Give a positive ion back some of its missing electrons, and many people expect an electric field to pull on it less. The figure tests this in a calculated model: a chain of alternating positive and negative ions, with settings at the black dots chosen to resemble hafnium dioxide roughly. To the right, electrons pass more easily between neighbours, so the ions share more.

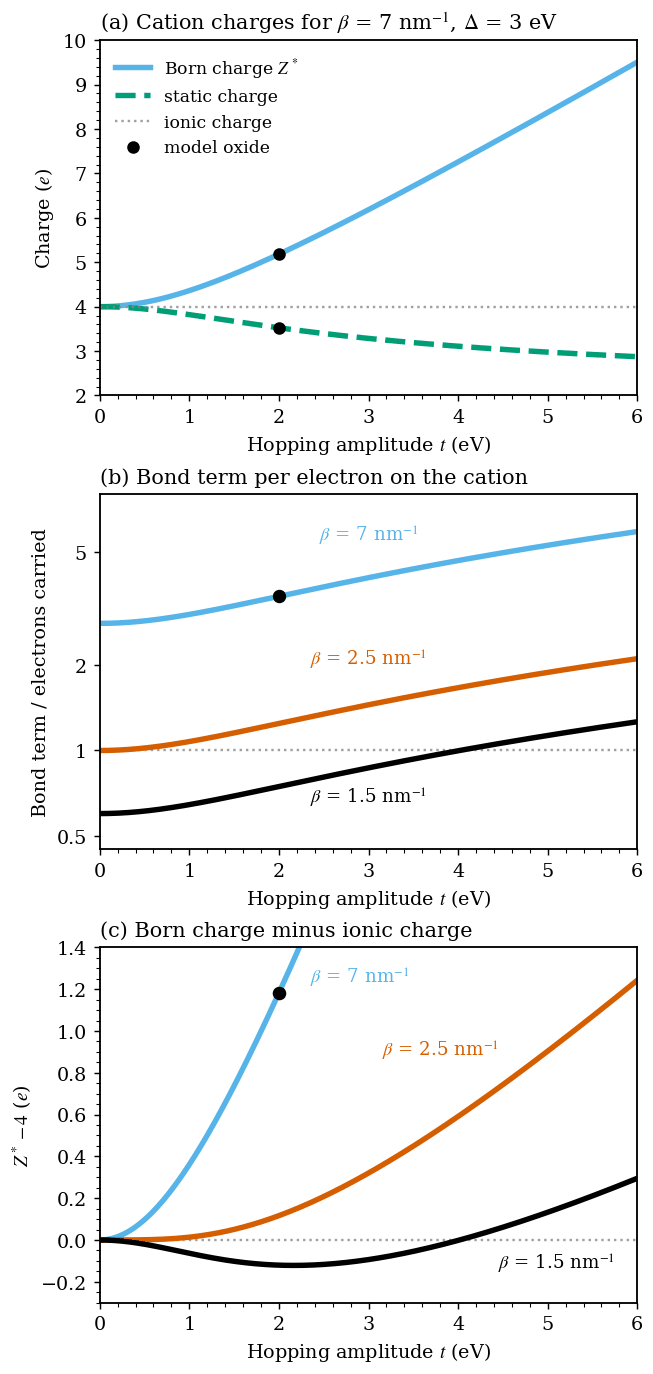

In the top panel, the dashed curve does what common sense says: the charge sitting on the positive ion falls. The solid curve, which gives the force on that ion per unit of field, climbs.

The same number also tells how much the separation of charge in the crystal changes when the positive ions are shifted, and that makes the climb understandable. Shift them all to the right. Each negative ion now has its closer partner, and its stronger bond, on its left. Electrons lean that way. Negative charge moving left adds to positive charge moving right, so the crystal responds as if the ion carried extra charge.

The dots let us draw up the account. Sharing lowers the charge from 4 to about 3.5, a loss of 0.5. The leaning electrons lift it from 3.5 to about 5.2, a gain of 1.7, more than three times the loss.

So does sharing always strengthen the pull? Follow the black curve in the bottom panel. Here the bonds care much less about their length, and modest sharing does weaken the response. Find where the curve climbs back through zero, then look straight up to the middle panel: at that same position, gain and loss are equal.

For very weak sharing, gain divided by loss is simply $\beta a$, where $\beta$ says how fast the electrons' link between neighbours fades with distance and $a=0.4$ nm is the chain's repeat length. The black curve starts at $1.5\times0.4=0.6$, a net loss; the blue one at $7\times0.4=2.8$. What counts is how strongly the sharing changes when the ions move.